\section*{Spacing of air fingers entering a pumped layer of Newtonian liquid}

\subsection*{Model and conventions}

A liquid layer fills the gap $0<z<b$ between two fixed, parallel plates, a chip and its lid. Air lies behind the front and liquid ahead of it. The liquid is withdrawn towards $x\to+\infty$ with gap-averaged velocity $U\hat{\mathbf x}$, $U>0$, so the air advances in the $+x$ direction. The layer is unbounded in $y$. The premises are:

\begin{enumerate}
\item The liquid is Newtonian and incompressible, with constant viscosity $\mu$. Inertia and gravity are omitted, and the plates impose no slip.
\item Disturbances of the front have wavenumber $k>0$ along $y$, with $kb\ll1$. The gap-averaged equations are used right up to the front.
\item The air has uniform pressure $p_a$; its viscosity is set to zero.
\item Wetting is neglected: the air leaves no liquid film on the plates, and the meniscus stands perpendicular to both of them, also while it moves. The surface tension $S$ is constant. Viscous normal stress is omitted from the pressure jump.
\item The front is nearly straight: its displacement $\eta$ satisfies $k|\eta|\ll1$, and terms of second order in $\eta$ are dropped.
\end{enumerate}

Below, $\nabla=(\partial_x,\partial_y)$ acts in the plane of the layer.

\subsection*{Step 1: flow in the gap}

Lateral derivatives are of order $k$ and derivatives across the gap of order $1/b$. In the Stokes equation the lateral second derivatives of the velocity are therefore smaller than $\partial_z^2$ by a factor of order $(kb)^2$. By incompressibility the velocity across the gap is smaller than the lateral velocity $\mathbf v$ by a factor of order $kb$, so the pressure is uniform across the gap at leading order. What remains is
\begin{equation}
\mu\,\partial_z^2\mathbf v=\nabla p(x,y,t),\qquad \mathbf v=0\ \text{at}\ z=0,\,b .
\end{equation}
Since $\nabla p$ does not depend on $z$, two integrations give
\begin{equation}
\mathbf v=-\frac{z(b-z)}{2\mu}\nabla p .
\end{equation}
With $\int_0^b z(b-z)\,dz=b^3/6$, the gap average is
\begin{equation}
\mathbf u=\frac1b\int_0^b\mathbf v\,dz=-\frac{b^2}{12\mu}\nabla p .
\label{eq:darcy}
\end{equation}
Integrating the incompressibility condition over the gap, with no flow through the plates, gives $\nabla\cdot\mathbf u=0$. Hence
\begin{equation}
\nabla^2p=0 .
\label{eq:laplace}
\end{equation}

\subsection*{Step 2: conditions at the front}

Use the coordinate $\xi=x-Ut$, which moves with the mean front, and write the front as $\xi=\eta(y,t)$. Velocities are still measured relative to the plates.

\emph{Mass.} No film stays behind, so the front moves along its normal with the gap-averaged liquid velocity:
\begin{equation}
\partial_t\eta=u_x-U-u_y\,\partial_y\eta\qquad\text{at }\xi=\eta .
\label{eq:kin}
\end{equation}

\emph{Pressure.} The meniscus is perpendicular to the plates, hence a cylindrical surface with generators along $z$. Its curvature is that of the curve $\xi=\eta(y)$. Where air bulges into the liquid, $\partial_y^2\eta<0$ at the tip, and the air pressure exceeds the liquid pressure. The Young--Laplace law then reads
\begin{equation}
p=p_a+S\,\frac{\partial_y^2\eta}{\left[1+(\partial_y\eta)^2\right]^{3/2}}
\qquad\text{at }\xi=\eta .
\label{eq:yl}
\end{equation}
Sign check: for a circular air tip of radius $r$, $\eta=\sqrt{r^2-y^2}$, the fraction equals $-1/r$. This gives $p_a-p=S/r$, as required.

\subsection*{Step 3: straight front}

For $\eta=0$ the gap-averaged velocity is $U\hat{\mathbf x}$ everywhere in the liquid. Equation \eqref{eq:darcy} and $p=p_a$ at $\xi=0$ give
\begin{equation}
p_0=p_a-\frac{12\mu U}{b^2}\,\xi .
\label{eq:base}
\end{equation}
The pressure falls into the liquid. A bulge of air thus reaches a region where the undisturbed liquid pressure is below $p_a$; this drives the instability.

\subsection*{Step 4: disturbed front}

The linearised equations have constant coefficients in $y$ and $t$, so Fourier modes evolve independently. Take
\begin{equation}
\eta=\epsilon\,e^{\sigma t}\cos ky,\qquad
p=p_0+\epsilon\,f(\xi)\,e^{\sigma t}\cos ky .
\end{equation}
Equation \eqref{eq:laplace} requires $f''=k^2f$, with solutions $e^{k\xi}$ and $e^{-k\xi}$. The gap-averaged velocity must tend to $U\hat{\mathbf x}$ far ahead, which excludes $e^{k\xi}$. Therefore $f=Ae^{-k\xi}$.

\emph{Pressure condition.} At first order, evaluating $p_0$ at $\xi=\eta$ contributes $-12\mu U\eta/b^2$. The disturbance pressure may be evaluated at $\xi=0$, and the denominator in \eqref{eq:yl} becomes 1. With $\partial_y^2\eta=-k^2\eta$,
\begin{equation}
-\frac{12\mu U}{b^2}+A=-Sk^2
\quad\Longrightarrow\quad
A=\frac{12\mu U}{b^2}-Sk^2 .
\label{eq:A}
\end{equation}

\emph{Mass condition.} In \eqref{eq:kin} the product $u_y\partial_y\eta$ is of second order. The disturbance of $u_x$ at $\xi=0$ follows from \eqref{eq:darcy}:
\begin{equation}
u_x-U=-\frac{b^2}{12\mu}(-kA)\,\eta=\frac{b^2kA}{12\mu}\,\eta .
\end{equation}
Since $\partial_t\eta=\sigma\eta$, inserting \eqref{eq:A} gives the growth rate
\begin{equation}
\sigma(k)=Uk-\frac{Sb^2}{12\mu}\,k^3 .
\label{eq:disp}
\end{equation}
The first term is the drive by the viscous pressure gradient, the second the restoring effect of surface tension.

\subsection*{Step 5: fastest-growing wavelength}

Setting the derivative to zero,
\begin{equation}
\frac{d\sigma}{dk}=U-\frac{Sb^2}{4\mu}k^2=0
\quad\Longrightarrow\quad
k_m=\frac2b\sqrt{\frac{\mu U}{S}} .
\label{eq:km}
\end{equation}
The derivative is positive for $0<k<k_m$ and negative for $k>k_m$, so $k_m$ gives the largest growth rate among all $k>0$. The wavelength $\lambda_m=2\pi/k_m$ is
\begin{equation}
\boxed{\;\lambda_m=\pi b\sqrt{\frac{S}{\mu U}}\;}
\label{eq:lambda}
\end{equation}
One wavelength contains one crest of air, so $\lambda_m$ is the spacing of the incipient fingers in this mode.

By \eqref{eq:km}, $k_mb=2\sqrt{\mu U/S}$. The premise $kb\ll1$ at the fastest mode thus requires $\sqrt{\mu U/S}\ll1/2$.

\subsection*{Step 6: growth and selection}

Let $q=k/k_m$. Using $Sb^2/(12\mu)=U/(3k_m^2)$, equation \eqref{eq:disp} becomes
\begin{equation}
\frac{\sigma}{Uk_m}=q-\frac{q^3}{3},\qquad
\sigma_m=\frac23\,Uk_m .
\label{eq:scaled}
\end{equation}
Modes with $q>\sqrt3$ decay. The shortest wavelength that does not decay is $\lambda_m/\sqrt3$.

If the modes $k$ and $k_m$ start with equal amplitudes, their later ratio is
\begin{equation}
\frac{|\eta_k|}{|\eta_{k_m}|}
=\exp\!\left[-\frac{(1-q)^2(2+q)}{3}\,k_mUt\right],
\label{eq:ratio}
\end{equation}
because $\frac23-q+\frac{q^3}{3}=\frac13(1-q)^2(2+q)$. For $t>0$ this ratio is below 1 for every positive $q\ne1$: from equal starting amplitudes, the mode of wavelength $\lambda_m$ becomes the largest.

The mode $k_m$ grows tenfold when $\sigma_mt=\ln10$. Meanwhile the mean front travels
\begin{equation}
d_{10}=Ut=\frac{3\ln10}{2k_m}=\frac{3\ln10}{4\pi}\,\lambda_m .
\label{eq:travel}
\end{equation}

\subsection*{Numerical illustration: oil receding under a lid}

A model silicone oil, taken to obey the premises above, recedes in a lid gap of 50~$\mu$m at 0.2~mm/s. Its viscosity is assumed to be 0.1~Pa\,s and its surface tension 0.02~N/m. The results belong to this model oil.

The ratio $\mu U/S$ is 0.00100, and equation \eqref{eq:lambda} gives
\begin{equation}
\lambda_m=4.97\ \text{mm}.
\end{equation}
The product $k_mb$ is 0.0632, below $1/10$. The shortest wavelength that does not decay is 2.87~mm.

By \eqref{eq:travel}, a disturbance of wavelength $\lambda_m$ grows tenfold while the mean front travels 2.73~mm, which takes 13.7~s. This holds if the displacement still satisfies $k_m|\eta|\ll1$ at the end of that time. A mode of twice the wavelength, started with equal amplitude, then has 0.49 times the amplitude of the fastest mode, by \eqref{eq:ratio} with $q=1/2$.

The wavelength $2\pi/k$ is varied in the plot of the growth rate \eqref{eq:disp}, with the gap held at 50~$\mu$m, the speed at 0.2~mm/s, the viscosity at 0.1~Pa\,s and the surface tension at 0.02~N/m. The growth rate rises steeply through zero at 2.87~mm and peaks at 4.97~mm. Beyond the peak it falls off gradually, so long waves still grow, but more slowly.

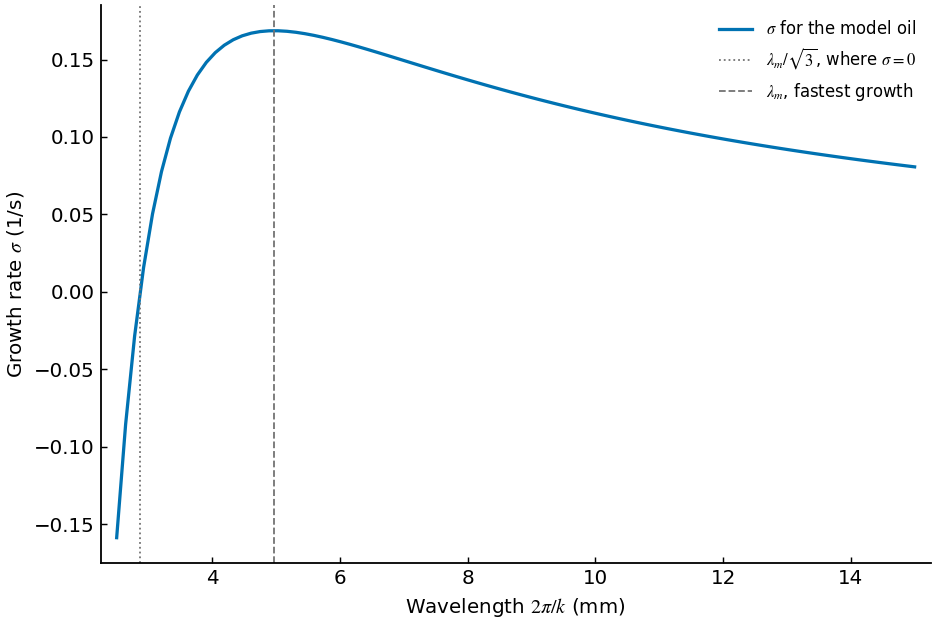

The predicted initial spacing of the air fingers is therefore 5.0~mm, or 99 gap heights.